Uniform coating of a sphere that passes through the source

A small source lies on the inner surface of a sphere of radius R, with its emitting face tangent to the sphere. If it emits a mass M with a cosⁿ θ distribution, it coats the sphere with thickness

t(θ) = M (n + 1) cosⁿ⁻¹ θ / (8π ρ R²).

Here θ is the emission angle from the source normal and ρ is the film density. For n = 1 the angle drops out and t = M / (4π ρ R²) everywhere. This page derives both statements, shows that the cosine law is the one distribution that gives a uniform film, and works out what changes when a flat wafer touches the sphere.

1. Premises and symbols

(a) The source is treated as a point S on the sphere. Its normal points to the sphere's centre C. The point of the sphere opposite S is called the apex.

(b) The mass emitted per unit solid angle is j(θ) = K cosⁿ θ for 0 ≤ θ < π/2, and zero behind the source. The exponent n is a real number greater than −1. The total emitted mass is M.

(c) Atoms travel in straight lines without collisions or obstacles, and stay where they land.

(d) The film has one density ρ. Its thickness t is measured along the surface normal, so t is the deposited mass per unit area divided by ρ. The growing film is taken to leave all distances and angles unchanged.

Two angles must be kept apart. The emission angle θ is measured at the source, from the source normal. The incidence angle φ is measured at the receiving surface, from that surface's normal. The distance from S to the receiving point is r.

2. Normalising the emission

The constant K follows from the total mass. With dΩ = sin θ dθ dψ, where ψ is the azimuth about the source normal,

M = K ∫ cosⁿ θ dΩ = 2πK ∫₀^(π/2) cosⁿ θ sin θ dθ.

Substitute u = cos θ, du = −sin θ dθ. The integral becomes ∫₀¹ uⁿ du = 1/(n + 1), which converges because n > −1. Hence K = M (n + 1)/(2π), and

j(θ) = M (n + 1) cosⁿ θ / (2π).    (1)

3. Mass per area on any surface

A surface element dA at distance r, whose normal makes the angle φ with the line back to the source, presents the area dA cos φ to the arriving atoms. It therefore fills the solid angle dΩ = dA cos φ / r². The mass it receives is j dΩ, so

t = j(θ) cos φ / (ρ r²).    (2)

This holds for any receiving surface under the premises. The sphere enters through r and φ.

4. Geometry of the sphere

Put S at the origin and let the z axis run along the source normal. Then C = (0, 0, R). By symmetry about this axis it is enough to take a point P in the xz plane:

P = r (sin θ, 0, cos θ).

Distance. P lies on the sphere if |P − C|² = R². Expanding the left side gives

r² − 2rR cos θ + R² = R².

The solution r = 0 is the source itself. The other one is

r = 2R cos θ.    (3)

Incidence angle. The inward unit normal at P is N = (C − P)/R. The unit vector from P back to the source is −P/r. Their scalar product is

cos φ = −P·(C − P)/(rR) = (r² − rR cos θ)/(rR) = r/R − cos θ.

Inserting (3) gives cos φ = 2 cos θ − cos θ = cos θ. Both angles lie between 0 and π/2, so

φ = θ.    (4)

An atom thus arrives at the same angle to the local normal at which it left the source.

5. Thickness on the sphere

From (3) and (4),

cos φ / r² = cos θ / (4R² cos² θ) = 1 / (4R² cos θ).

Equation (2) then becomes, for any emission distribution j(θ),

t(θ) = j(θ) / (4ρ R² cos θ).    (5)

With the normalised distribution (1) this is

t(θ) = M (n + 1) cosⁿ⁻¹ θ / (8π ρ R²),  0 ≤ θ < π/2.    (6)

One power of the cosine has disappeared. The oblique incidence contributes a factor cos θ, and the shorter distance contributes 1/cos² θ.

6. When the film is uniform

Equation (5) settles the question without assuming a power law. The thickness is independent of θ if and only if j(θ)/cos θ is a constant, that is, if j is proportional to cos θ. Within the family cosⁿ θ this means n = 1, and (6) gives

t = M / (4π ρ R²).    (7)

This is the emitted mass spread over the full area 4πR² of the sphere.

For other exponents, compare a point at θ with the apex, where θ = 0:

t(θ)/t(0) = cosⁿ⁻¹ θ.    (8)

For n > 1 the film is thickest at the apex and thins away from it. For n < 1 it thickens away from the apex. A rate monitor placed on the sphere at angle θₘ reads a thickness that must be multiplied by (cos θ / cos θₘ)ⁿ⁻¹ to obtain the thickness at θ.

7. Check by mass balance

All the emitted mass must be found on the sphere. Let β be the angle at C between the apex and P. The height of P is R + R cos β. By (3) it is also r cos θ = 2R cos² θ = R + R cos 2θ. Hence β = 2θ. The area element is

dA = R² sin β dβ dψ = 4R² sin θ cos θ dθ dψ.

Integrating (6) over the sphere gives

∫ ρ t dA = 2π · 4R² · M (n + 1)/(8π R²) · ∫₀^(π/2) cosⁿ θ sin θ dθ = M.

The area-averaged thickness is therefore M/(4π ρ R²) for every n > −1. The exponent redistributes the film but does not change this average.

The plot below shows the thickness (6) divided by this average against θ for four exponents, with M, ρ and R held fixed. The line for n = 1 is flat, while the curves for n = 2 and n = 3 start above the average at the apex and fall below it. For n = 1/2 the film starts below the average and rises above it.

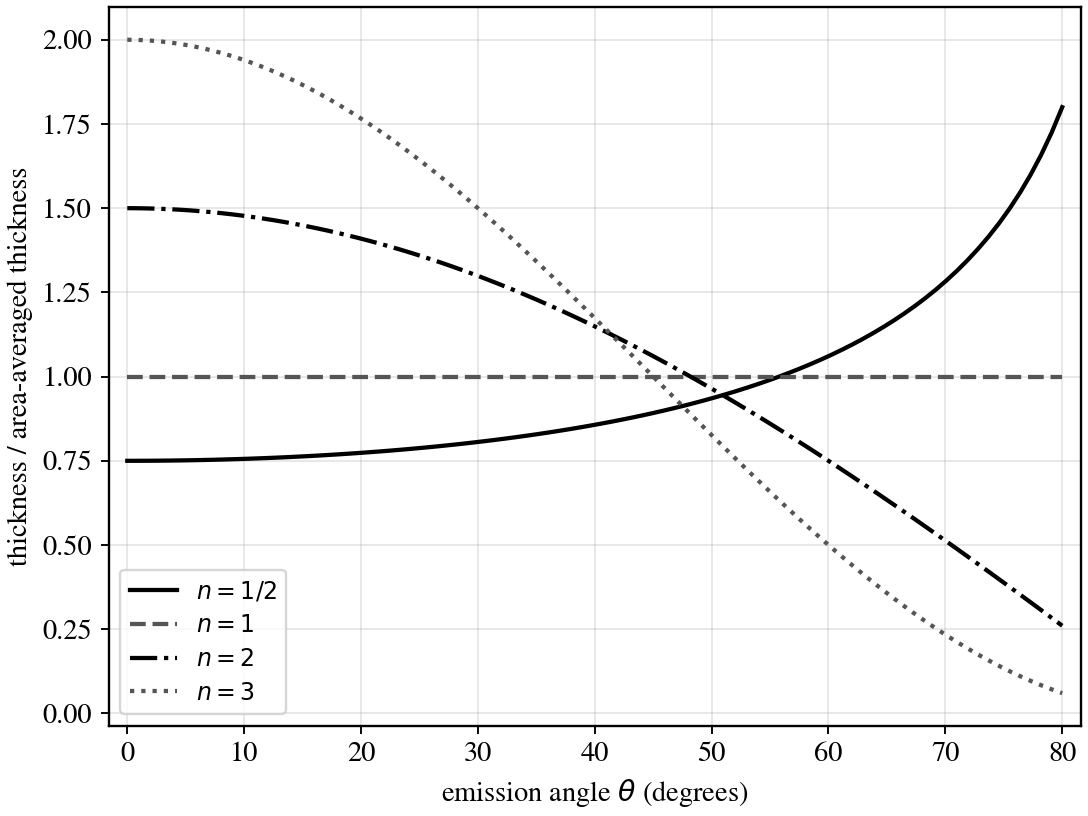

8. A flat wafer touching the sphere

Equation (6) applies to a surface element that lies in the sphere. A flat wafer whose centre touches the sphere at P satisfies this at its centre. Elsewhere on the wafer, (2) must be used with the wafer's own geometry.

Let x be the distance from P within the wafer plane, along the meridian and away from the apex. Let y be the distance in the perpendicular direction. The corresponding unit vectors are

e₁ = (cos 2θ, 0, −sin 2θ),  e₂ = (0, 1, 0),

and a wafer point is Q = P + x e₁ + y e₂. In this section θ, r and t(P) belong to the wafer centre. Three quantities are needed.

Height of Q above the source plane:
z = r cos θ − x sin 2θ = r cos θ (1 − x tan θ / R).

Squared distance from the source, using P·e₁ = −r sin θ and P·e₂ = 0:
d² = r² − 2xr sin θ + x² + y² = r² (1 − x tan θ / R + (x² + y²)/r²).

Perpendicular distance from the source to the wafer plane:
h = r cos θ, the same for all Q.

The emission angle towards Q has cosine z/d, and the incidence angle there has cosine h/d. Equation (2) makes the thickness proportional to (z/d)ⁿ (h/d)/d² = h zⁿ/dⁿ⁺³. Dividing by the value at P gives, for z > 0,

t(Q)/t(P) = (1 − a)ⁿ / (1 − a + q)^((n+3)/2),    (9)

with a = x tan θ / R and q = (x² + y²)/(4R² cos² θ).

Near the centre, q is of second order in x and y. The relative slope along x at P is therefore

−n tan θ / R + (n + 3) tan θ / (2R) = (3 − n) tan θ / (2R).    (10)

On the sphere itself the arc length from the apex is 2Rθ, so (6) gives the relative slope −(n − 1) tan θ / (2R). The two differ by tan θ / R, because the sphere's normal turns along the arc while the wafer's normal stays fixed. For n = 2 and θ > 0 the slopes are opposite: wafer centres further from the apex receive less, yet each flat wafer is initially thicker towards its outer side.

9. Illustration: Au on lift-off wafers

Flat lift-off wafers of radius 50 mm touch a sphere of radius 500 mm at their centres. The Au source has the exponent n = 2 and emits 4 g. The model film has an assumed density of 19 g/cm³, so the absolute thicknesses below are the model's. One wafer sits at the apex and another at θ = 25°.

Wafer centres. For n = 2, equation (6) reads t = 3M cos θ / (8π ρ R²). It gives:

• apex: 101 nm
• wafer at 25°: 91.1 nm
• ratio of the second to the first: 0.9063

A source with n = 1 and the same emitted mass would give 67.0 nm at both centres.

Across the outer wafer. Equation (9) with y = 0 and x = ±50 mm gives:

• edge nearer the apex: 88.4 nm
• edge further from the apex: 92.6 nm

The film thickens from the inner edge through the centre to the outer edge, in the direction given by (10).

Lift-off geometry. By (4), atoms reach the centre of the outer wafer at 25° to its normal. An atom that just passes a resist edge at height H lands a distance H tan θ closer to the apex than the point directly below that edge. For H = 1000 nm the shift is 466 nm. At the centre of the apex wafer θ = 0 and the shift is zero.